# Cross-spectrum from the dephasing of two Bell-state families

## Statement

Two spin qubits $j=1,2$ have the Hamiltonian

$$H=\frac{\hbar}{2}\sum_{j}\left[\omega_j+\delta\omega_j(t)\right]\sigma_{z,j},$$

where $\delta\omega_j$ is the fluctuation of the angular splitting frequency. The fluctuations are jointly Gaussian and stationary with zero mean. Ideal, instantaneous $\pi$ pulses act on both qubits at the same times. The switching function $y(t)$ starts at $+1$ and changes sign at each pulse; it is zero outside $0<t<T$. The conventions are

$$F(\omega)=\int_0^T y(t)\,e^{i\omega t}\,dt,\qquad S_{jk}(\omega)=\int_{-\infty}^{\infty}\langle\delta\omega_j(t+\tau)\,\delta\omega_k(t)\rangle\,e^{i\omega\tau}\,d\tau ,$$

so the spectra are two-sided. The parallel state is $(|00\rangle+|11\rangle)/\sqrt2$ and the antiparallel state is $(|01\rangle+|10\rangle)/\sqrt2$. The coherence of each, twice the modulus of its off-diagonal density-matrix element, decays as $e^{-\chi}$.

**Difference rule.**

$$\boxed{\;\chi_{\rm par}-\chi_{\rm anti}=2\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,|F(\omega)|^2\,\mathrm{Re}\,S_{12}(\omega)\;}$$

**Echo rule.** Let one $\pi$ pulse act at $T/2$, and let $S_{jk}(\omega)=A_{jk}/|\omega|$ with real $A_{jk}$. With $A=(A_{11}+A_{22})/2$, $B=A_{12}$ and $K=(\ln 2)/\pi$,

$$\chi_{\rm par}=K(A+B)T^2,\qquad \chi_{\rm anti}=K(A-B)T^2 .$$

**Single-time inversion.** If both families are read with the same contrast $V$, so that the measured coherence is $C=Ve^{-\chi}$, then

$$B=\frac{1}{2KT^2}\,\ln\frac{C_{\rm anti}}{C_{\rm par}},$$

and the contrast cancels.

## The inverse problem

A model pair of neighbouring Si/SiGe spin qubits has the separation $d=$ 100 nm. Charge noise shifts both splittings. The model takes $A_{11}=A_{22}=A$ and

$$B=A\,e^{-d/\ell},$$

with an unknown correlation length $\ell$. The echo experiment is run at four total times. The coherences below are made for this exercise and rounded to three decimals. Each has an independent Gaussian error of standard deviation $\sigma=$ 0.010; the times and the separation are taken as free of error. The last two columns apply the single-time inversion to each row.

| $T$ (μs) | $C_{\rm par}$ | $C_{\rm anti}$ | $\ln(C_{\rm anti}/C_{\rm par})$ | $B$ (ms⁻²) | error of $B$ (ms⁻²) |
|---|---|---|---|---|---|
| 10 | 0.871 | 0.889 | 0.020 | 464 | 364 |
| 20 | 0.708 | 0.834 | 0.164 | 928 | 105 |
| 30 | 0.526 | 0.716 | 0.308 | 776 | 59 |
| 40 | 0.329 | 0.603 | 0.606 | 858 | 49 |

Sought are $V$, $A$, $B$ and $\ell$, with their errors.

## Solution

**Linear form.** The negative logarithms of the coherences are linear in $\lambda=-\ln V$, $A$ and $B$:

$$-\ln C_{\rm par}=\lambda+KT^2A+KT^2B,\qquad -\ln C_{\rm anti}=\lambda+KT^2A-KT^2B .$$

To first order, an error $\delta C$ changes $-\ln C$ by $-\delta C/C$, so this datum has the standard deviation $\sigma/C$. Multiply each of the eight equations by its $C/\sigma$, with the measured $C$ held fixed in this weight. The left sides then form a vector $z$ with unit errors, and the coefficients form an $8\times3$ matrix $Z$. A parallel run gives the row $(C/\sigma)(1,\,KT^2,\,KT^2)$, an antiparallel run the row $(C/\sigma)(1,\,KT^2,\,-KT^2)$.

**Estimate and covariance.** With $\theta=(\lambda,A,B)^{\mathsf T}$,

$$\hat\theta=Gz,\qquad G=(Z^{\mathsf T}Z)^{-1}Z^{\mathsf T},\qquad \mathrm{Cov}(\hat\theta)=(Z^{\mathsf T}Z)^{-1}.$$

**Correlation and length.** With $\rho=B/A$ and $0<\rho<1$,

$$\sigma_\rho^2=\frac{\sigma_B^2+\rho^2\sigma_A^2-2\rho\,\sigma_{AB}}{A^2},\qquad \ell=\frac{d}{\ln(1/\rho)},\qquad \sigma_\ell=\frac{\ell^2}{\rho\,d}\,\sigma_\rho ,$$

where $\sigma_{AB}$ is the covariance of $A$ and $B$.

The data give:

| Quantity | Value | Standard error |
|---|---|---|
| contrast $V$ | 0.921 | 0.007 |
| $A$ (ms⁻²) | 2048 | 50 |
| $B$ (ms⁻²) | 834 | 35 |
| $\rho=B/A$ | 0.407 | 0.016 |
| $\ell$ (nm) | 111.3 | 5.0 |

The amplitude $A$ translates into a frequency spread. One factor $e$ in $|\omega|$, counted at both signs of $\omega$, contributes $2\cdot A/(2\pi)=A/\pi$ to the variance of $\delta\omega_j$. In ordinary frequency this is a root-mean-square spread of $\sqrt{A/\pi}/(2\pi)=$ 4.06 kHz per factor $e$.

**Test of the fit.** The squared residual $Q=|z-Z\hat\theta|^2$ has the expectation $8-3=5$ and the standard deviation $\sqrt{10}$ if the model and the stated errors hold. The data give $Q=$ 3.09, which lies within one standard deviation of the expectation.

The coherence $C$ of both families is plotted against the total time $T$, with the data as points and the joint fit as curves for $V=$ 0.921, $A=$ 2048 ms⁻² and $B=$ 834 ms⁻². Both curves start from the common contrast $V$ and separate as $T$ grows, the parallel state decaying faster because $B>0$. Each of the eight points lies within $\sigma=$ 0.010 of its curve.

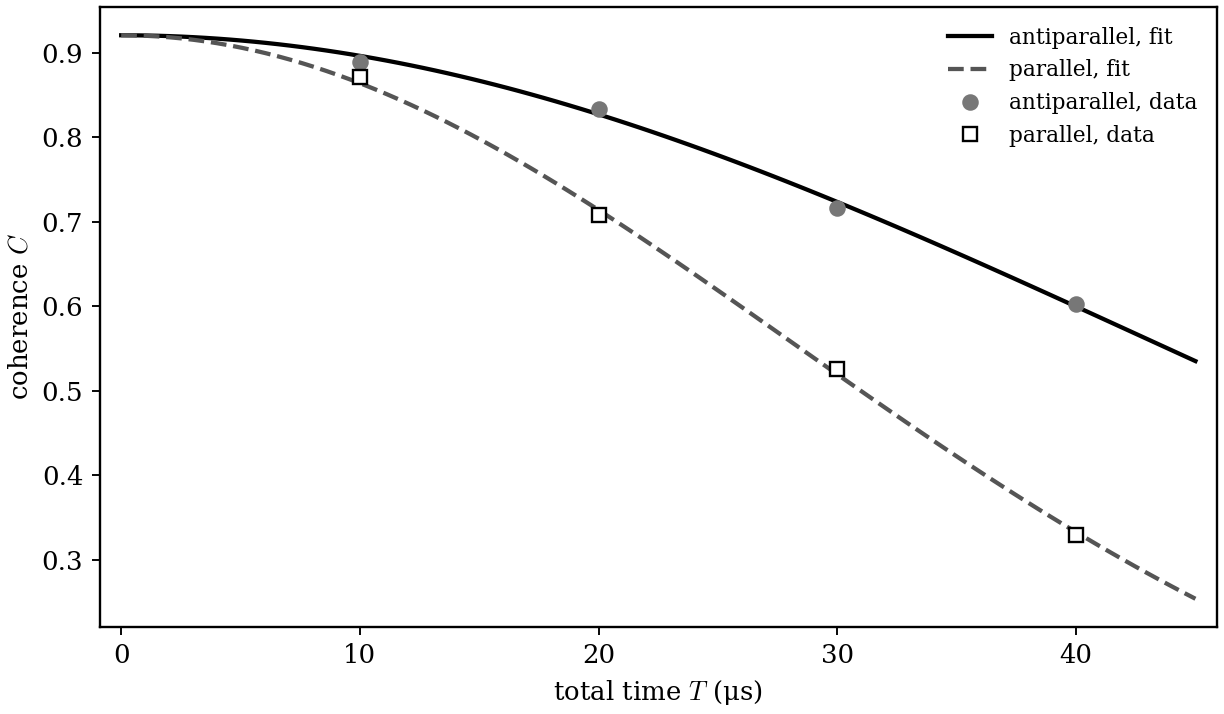

## Which datum moves the length

Raising one coherence by $\sigma$, at fixed weights, lowers its entry in $z$ by 1. The length then shifts by

$$\Delta_i\ell=-\frac{\ell^2}{\rho\,d\,A}\left(G_{Bi}-\rho\,G_{Ai}\right),\qquad \sum_{i=1}^{8}(\Delta_i\ell)^2=\sigma_\ell^2 .$$

The table gives these shifts beside the coherences computed from the fitted parameters.

| $T$ (μs) | fitted $C_{\rm par}$ | fitted $C_{\rm anti}$ | $\Delta\ell$ from $C_{\rm par}$ (nm) | $\Delta\ell$ from $C_{\rm anti}$ (nm) |
|---|---|---|---|---|
| 10 | 0.864 | 0.896 | -1.20 | -0.66 |
| 20 | 0.714 | 0.827 | -1.40 | 0.47 |
| 30 | 0.520 | 0.723 | -1.56 | 1.97 |
| 40 | 0.333 | 0.600 | -1.44 | 3.49 |

**Unequal contrasts.** A systematic error passes through the same matrix $G$. Let the antiparallel contrast be $r$ times the parallel one. Each antiparallel value of $-\ln C$ then contains the extra term $-\ln r$, which enters $z$ with the factor $C/\sigma$. For an assumed $r=$ 1.02, an analysis with a common contrast overestimates $\ell$ by 6.6 nm to first order. This exceeds the statistical error of 5.0 nm.

## Best time for a single pair of runs

Let $B$ be found from one parallel and one antiparallel run at the same $T$, with equal $\sigma$ and $V$. Its relative error is

$$\frac{\sigma_B}{|B|}=\frac{\sigma}{V}\,\frac{\sqrt{e^{2\chi_{\rm par}}+e^{2\chi_{\rm anti}}}}{|\chi_{\rm par}-\chi_{\rm anti}|}.$$

It is smallest at the time for which the weighted mean of the two exponents is one:

$$\frac{\chi_{\rm par}\,e^{2\chi_{\rm par}}+\chi_{\rm anti}\,e^{2\chi_{\rm anti}}}{e^{2\chi_{\rm par}}+e^{2\chi_{\rm anti}}}=1 .$$

With the fitted parameters this time is 42.3 μs, and the relative error there is 5.8 %. The joint fit to all eight runs gives 4.2 %.

## Proofs

### Difference rule

Between pulses, qubit $j$ collects phase at the rate $\omega_j+\delta\omega_j$. A $\pi$ pulse exchanges $|0\rangle$ and $|1\rangle$, which reverses the sign with which later phase counts. The random phase at the end is therefore

$$\varphi_j=\int_0^T y(t)\,\delta\omega_j(t)\,dt .$$

The constant part $\omega_j$ adds a fixed phase, which leaves the modulus of the coherence unchanged. Simultaneous pulses exchange $|00\rangle$ with $|11\rangle$ and $|01\rangle$ with $|10\rangle$, so each family is preserved. The two components of the parallel state differ by the random phase $\varphi_1+\varphi_2$, those of the antiparallel state by $\varphi_1-\varphi_2$.

A Gaussian variable $\varphi$ of zero mean obeys $\langle e^{i\varphi}\rangle=e^{-\langle\varphi^2\rangle/2}$. Hence

$$\chi_{\rm par}=\tfrac12\langle(\varphi_1+\varphi_2)^2\rangle,\qquad \chi_{\rm anti}=\tfrac12\langle(\varphi_1-\varphi_2)^2\rangle .$$

The squares of the single phases cancel in the difference, and the mixed terms add:

$$\chi_{\rm par}-\chi_{\rm anti}=2\langle\varphi_1\varphi_2\rangle .$$

The inverse transform of the cross-spectrum gives

$$\langle\varphi_1\varphi_2\rangle=\int_0^T\!\!\int_0^T y(t)\,y(t')\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S_{12}(\omega)\,e^{-i\omega(t-t')}\,dt\,dt' .$$

The time integrals produce $F(-\omega)F(\omega)$. Since $y$ is real, $F(-\omega)=F(\omega)^*$, and the product is $|F(\omega)|^2$. The cross-correlation is real too, so $S_{12}(-\omega)=S_{12}(\omega)^*$. The imaginary part of $S_{12}$ is odd, $|F|^2$ is even, and their product integrates to zero. The real part remains, which proves the rule.

A coupling $\hbar J(t)\,\sigma_{z,1}\sigma_{z,2}/4$ does not alter the result. Its value is the same for $|00\rangle$ and $|11\rangle$, and the same for $|01\rangle$ and $|10\rangle$, so it adds no relative phase in either family.

### Echo rule

For one pulse at $T/2$, set $q=e^{i\omega T/2}$. Then

$$F(\omega)=\frac{(q-1)-(q^2-q)}{i\omega}=-\frac{(q-1)^2}{i\omega},\qquad |F(\omega)|^2=\frac{16\sin^4(\omega T/4)}{\omega^2},$$

because $|q-1|^2=4\sin^2(\omega T/4)$. Take the law $A_{jk}/|\omega|$ between a lower and an upper cutoff, and let these tend to zero and infinity. The integrand behaves as $|\omega|$ at small frequency and is bounded by a multiple of $|\omega|^{-3}$ at large frequency, so the limit exists. With $x=\omega T/4$,

$$\langle\varphi_j\varphi_k\rangle=\frac{A_{jk}}{\pi}\int_0^\infty\frac{16\sin^4(\omega T/4)}{\omega^3}\,d\omega=\frac{A_{jk}T^2}{\pi}\int_0^\infty\frac{\sin^4x}{x^3}\,dx .$$

Two integrations by parts have vanishing boundary terms. Since $\sin^4x=\tfrac38-\tfrac12\cos2x+\tfrac18\cos4x$, its second derivative is $2\cos2x-2\cos4x$, and

$$\int_0^\infty\frac{\sin^4x}{x^3}\,dx=\int_0^\infty\frac{\cos2x-\cos4x}{x}\,dx=\ln2 .$$

The last step is Frullani's integral for the cosine. Thus $\langle\varphi_j\varphi_k\rangle=KA_{jk}T^2$. Inserting this in the two expressions for $\chi$ gives the echo rule. As both exponents are averages of squares, $A+B\ge0$ and $A-B\ge0$, so $|\rho|\le1$ for $A>0$.

### Estimate, covariance and residual

Setting the gradient of $|z-Z\theta|^2$ to zero gives $Z^{\mathsf T}Z\,\theta=Z^{\mathsf T}z$, which is solved by $\hat\theta=Gz$. This is the unique minimum when $Z$ has independent columns. An error vector $\varepsilon$ in $z$ changes the estimate by $G\varepsilon$. Since $\langle\varepsilon\varepsilon^{\mathsf T}\rangle=1$,

$$\mathrm{Cov}(\hat\theta)=GG^{\mathsf T}=(Z^{\mathsf T}Z)^{-1}Z^{\mathsf T}Z\,(Z^{\mathsf T}Z)^{-1}=(Z^{\mathsf T}Z)^{-1}.$$

The residual is $(1-P)\varepsilon$ with $P=ZG$. The matrix $P$ is symmetric, satisfies $P^2=P$ and has the trace $\mathrm{tr}(GZ)=3$. Hence $\langle Q\rangle=\mathrm{tr}(1-P)=5$. For Gaussian errors, $Q$ is the sum of five squared independent normal variables of unit variance. Each square has the variance 2, so $Q$ has the variance 10.

### Correlation and length

The first-order change of $\rho=B/A$ is $\delta\rho=(\delta B-\rho\,\delta A)/A$. Its mean square is the stated $\sigma_\rho^2$. From $\ln\rho=-d/\ell$ follows

$$\frac{\delta\rho}{\rho}=\frac{d}{\ell^2}\,\delta\ell ,$$

which gives $\sigma_\ell$. Inserting $\delta A=\sum_iG_{Ai}\varepsilon_i$ and $\delta B=\sum_iG_{Bi}\varepsilon_i$ gives the shift of $\ell$ due to each datum. The errors $\varepsilon_i$ are independent with unit variance, so the squared shifts add up to $\sigma_\ell^2$.

### Best single time

The error of $\ln(C_{\rm anti}/C_{\rm par})$ is $\sigma\sqrt{C_{\rm par}^{-2}+C_{\rm anti}^{-2}}$. Division by $|\chi_{\rm par}-\chi_{\rm anti}|$ and the insertion of $C=Ve^{-\chi}$ give the relative error of $B$.

Write $s=T^2$, $\chi_{\rm par}=as$ and $\chi_{\rm anti}=bs$, with $a,b\ge0$ and $a\ne b$. Apart from a constant, the logarithm of the squared relative error is

$$g(s)=\ln\left(e^{2as}+e^{2bs}\right)-2\ln s .$$

The first term is convex and the second strictly convex. Moreover, $g$ tends to infinity both for $s\to0$ and for $s\to\infty$, so it has one minimum. The condition $g'(s)=0$ reads

$$\frac{a\,e^{2as}+b\,e^{2bs}}{e^{2as}+e^{2bs}}=\frac1s ,$$

and multiplication by $s$ gives the weighted-mean condition.